\section*{A thick deposit on a free strip: the Brenner--Senderoff correction}

\paragraph{What ``the same stress'' means.}
A foil occupies $0<z<h_s$ and is plated on its upper face, so that the total thickness $H$ grows from $h_s$ to $h_s+h_f$. Tension counts as positive, and the curvature $\kappa$ is positive when the plated face is concave. Each new layer carries the equal-biaxial stress $\sigma_0$ \emph{at the moment it is bonded}. Afterwards it responds elastically, with the same biaxial modulus $M$ as the foil. The foil starts flat and unstressed, and the strip is free of external loads. We assume constant temperature, linear elasticity with small deflections, and a region far from the edges, where stress and strain depend on $z$ alone and the shear stresses and $\sigma_{zz}$ vanish.

\paragraph{Why two modes suffice.}
For such fields, compatibility of a change $\Delta\varepsilon$ of the in-plane strain reduces to $d^2\Delta\varepsilon/dz^2=0$. The two basis functions $1$ and $z$ therefore span every admissible change. In a bonded body of thickness $b$,
\begin{equation}
\Delta\sigma(z)=M\left[\Delta e-\left(z-\frac b2\right)\Delta\kappa\right],
\label{eq:modes}
\end{equation}
where $\Delta e$ is the stretch of the midplane. The model has these two unknowns, $\Delta e$ and $\Delta\kappa$.

\paragraph{One sheet.}
Hold a strip of thickness $a$ fixed, bond to it a sheet of thickness $d$ and stress $\sigma_0$, and release the body of thickness $b=a+d$. Earlier stresses have zero resultant force and moment, so they drop out. The sheet brings a force $\sigma_0d$ per unit width, acting at a height $a/2$ above the new midplane. With Eq.~\eqref{eq:modes}, the force and moment balances are
\begin{equation}
\sigma_0d+Mb\,\Delta e=0,\qquad
\sigma_0d\,\frac a2-\frac{Mb^3}{12}\,\Delta\kappa=0 .
\end{equation}
Hence
\begin{equation}
\Delta e=-\frac{\sigma_0d}{Mb},\qquad
\Delta\kappa=\frac{6\sigma_0ad}{Mb^3}
=\left(\frac ab\right)^2\frac{6\sigma_0}{M}\left(\frac1a-\frac1b\right).
\label{eq:step}
\end{equation}

\paragraph{From sheets to the general statement.}
Define the thickness ratio and the Stoney curvature,
\begin{equation}
r=\frac{h_f}{h_s},\qquad
\kappa_{\mathrm{St}}=\frac{6\sigma_0h_f}{Mh_s^2}.
\end{equation}
Build the deposit from $N$ sheets with $d=h_f/N$, releasing the strip after each. Adding the steps gives
\begin{equation}
\frac{\kappa_N}{\kappa_{\mathrm{St}}}
=\frac1N\sum_{n=1}^{N}\frac{1+(n-1)r/N}{(1+nr/N)^3}.
\label{eq:sum}
\end{equation}
Without the factor $(a/b)^2$, the steps of Eq.~\eqref{eq:step} would telescope to
\begin{equation}
\kappa=\frac{6\sigma_0}{M}\left(\frac1{h_s}-\frac1{h_s+h_f}\right)
=\frac{6\sigma_0h_f}{Mh_s(h_s+h_f)}
=\frac{\kappa_{\mathrm{St}}}{1+r}.
\label{eq:BS}
\end{equation}
That factor is below one and is smallest for the first sheet, so
\begin{equation}
(1+r/N)^{-2}\le\frac{\kappa_N}{\kappa}<1 .
\end{equation}
Thus $\kappa_N\to\kappa$ as $N\to\infty$. For continuous growth the two-mode model gives Eq.~\eqref{eq:BS}, the Brenner--Senderoff formula, with no expansion in $r$.

The curvature in units of $\kappa_{\mathrm{St}}$ is plotted against the thickness ratio $r$ for deposits built from $N$ sheets, Eq.~\eqref{eq:sum}, and for continuous growth, Eq.~\eqref{eq:BS}. All curves start from Stoney's value of 1 at $r=0$ and fall as the deposit thickens. With increasing $N$ they approach the continuous-growth curve $1/(1+r)$ from below, and even that curve gives only half the Stoney curvature when the deposit is as thick as the foil.

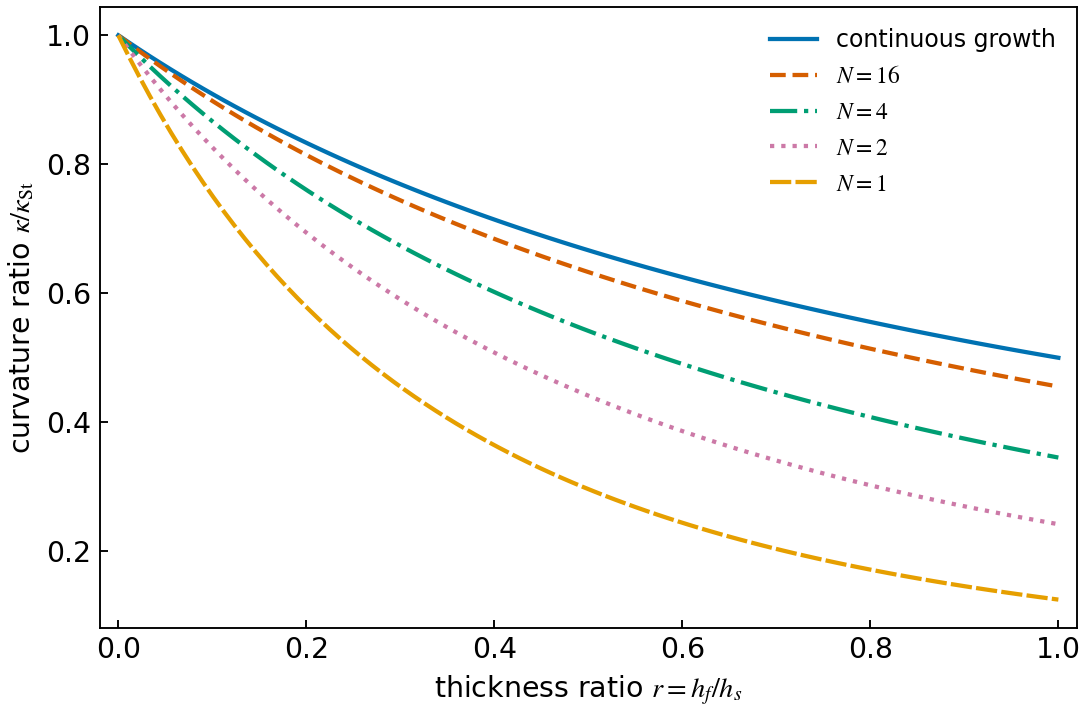

\paragraph{Where the reduction comes from.}
For $d\to0$, Eq.~\eqref{eq:step} becomes
\begin{equation}
\frac{d\kappa}{dH}=\frac{6\sigma_0}{MH^2}.
\label{eq:rate}
\end{equation}
Each layer obeys Stoney's relation, with the foil plus all earlier layers as its substrate. The lever arm grows as $H$ and the bending stiffness as $H^3$. Integration replaces $h_s^2$ by the product of the initial and final thicknesses.

\paragraph{The stress left behind.}
Equations~\eqref{eq:modes} and \eqref{eq:step} give, for material already in place,
\begin{equation}
\frac{\partial\sigma}{\partial H}=\sigma_0\left(\frac2H-\frac{6z}{H^2}\right).
\end{equation}
In the foil, integrate from $H=h_s$, where $\sigma=0$. In the deposit, integrate from $H=z$, where $\sigma=\sigma_0$. Then
\begin{equation}
\frac{\sigma(z)}{\sigma_0}=
\begin{cases}
2\ln\dfrac{H}{h_s}-6z\left(\dfrac1{h_s}-\dfrac1H\right), & 0<z<h_s,\\[2ex]
1+2\ln\dfrac Hz-6\left(1-\dfrac zH\right), & h_s<z<H.
\end{cases}
\label{eq:profile}
\end{equation}
The stress jumps by $\sigma_0$ at the interface and equals $\sigma_0$ at the growing surface. Its mean over the finished deposit is
\begin{equation}
\bar\sigma_f=\sigma_0\left[\frac3{1+r}-\frac{2\ln(1+r)}r\right].
\label{eq:mean}
\end{equation}

\paragraph{Equal growth stress is not uniform misfit.}
The case $N=1$ describes a deposit with uniform stress $\sigma_0$ on a foil held flat at its original length. On release it gives $\kappa_1=\kappa_{\mathrm{St}}/(1+r)^3$. To compare, force the freely grown strip back to that flat state. This subtracts the first line of Eq.~\eqref{eq:profile} at every $z$ and leaves in the deposit
\begin{equation}
\sigma_{\mathrm{flat}}(z)=\sigma_0\left[1+6\left(\frac z{h_s}-1\right)-2\ln\frac z{h_s}\right].
\end{equation}
Since $\ln x<x-1$ for $x>1$, the bracket exceeds one. For tensile $\sigma_0$, later layers were bonded to a surface that had already contracted, and they store a larger misfit.

\paragraph{Silver on silver.}
Take $h_f$ = 8~$\mu$m and $h_s$ = 40~$\mu$m, so that $r$ = 0.20. As a model, assume that foil and deposit form one cubic crystal with $[001]$ along $z$, and assume $\sigma_0$ = 20~MPa. The condition $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$, so
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\end{equation}
The compiled room-temperature values listed by Blaschke, $C_{11}$ = 123.99~GPa and $C_{12}$ = 93.67~GPa, give $M$ = 76.1~GPa. Equations~\eqref{eq:sum} and \eqref{eq:BS} then yield the model's curvatures; the last column is independent of $\sigma_0$ and $M$.

\begin{center}
\begin{tabular}{lcc}
\hline
Case & Curvature (m$^{-1}$) & Ratio to $\kappa_{\mathrm{St}}$ \\
\hline
$N=1$ & 4.56 & 0.579 \\
$N=2$ & 5.47 & 0.694 \\
$N=4$ & 5.99 & 0.760 \\
$N=16$ & 6.42 & 0.814 \\
Continuous growth & 6.57 & 0.833 \\
Stoney & 7.88 & 1 \\
\hline
\end{tabular}
\end{center}

After continuous growth, the stress in the model deposit runs from 7.29~MPa at the interface to 20~MPa at the surface. The foil just below the interface is under a compression of 12.7~MPa. Inverting Stoney's relation for the curvature of Eq.~\eqref{eq:BS} returns $\sigma_0/(1+r)$ = 16.7~MPa. This lies below the growth stress and above the mean stress of Eq.~\eqref{eq:mean}, $\bar\sigma_f$ = 13.5~MPa. Multiplying the Stoney value by $1+r$ recovers $\sigma_0$.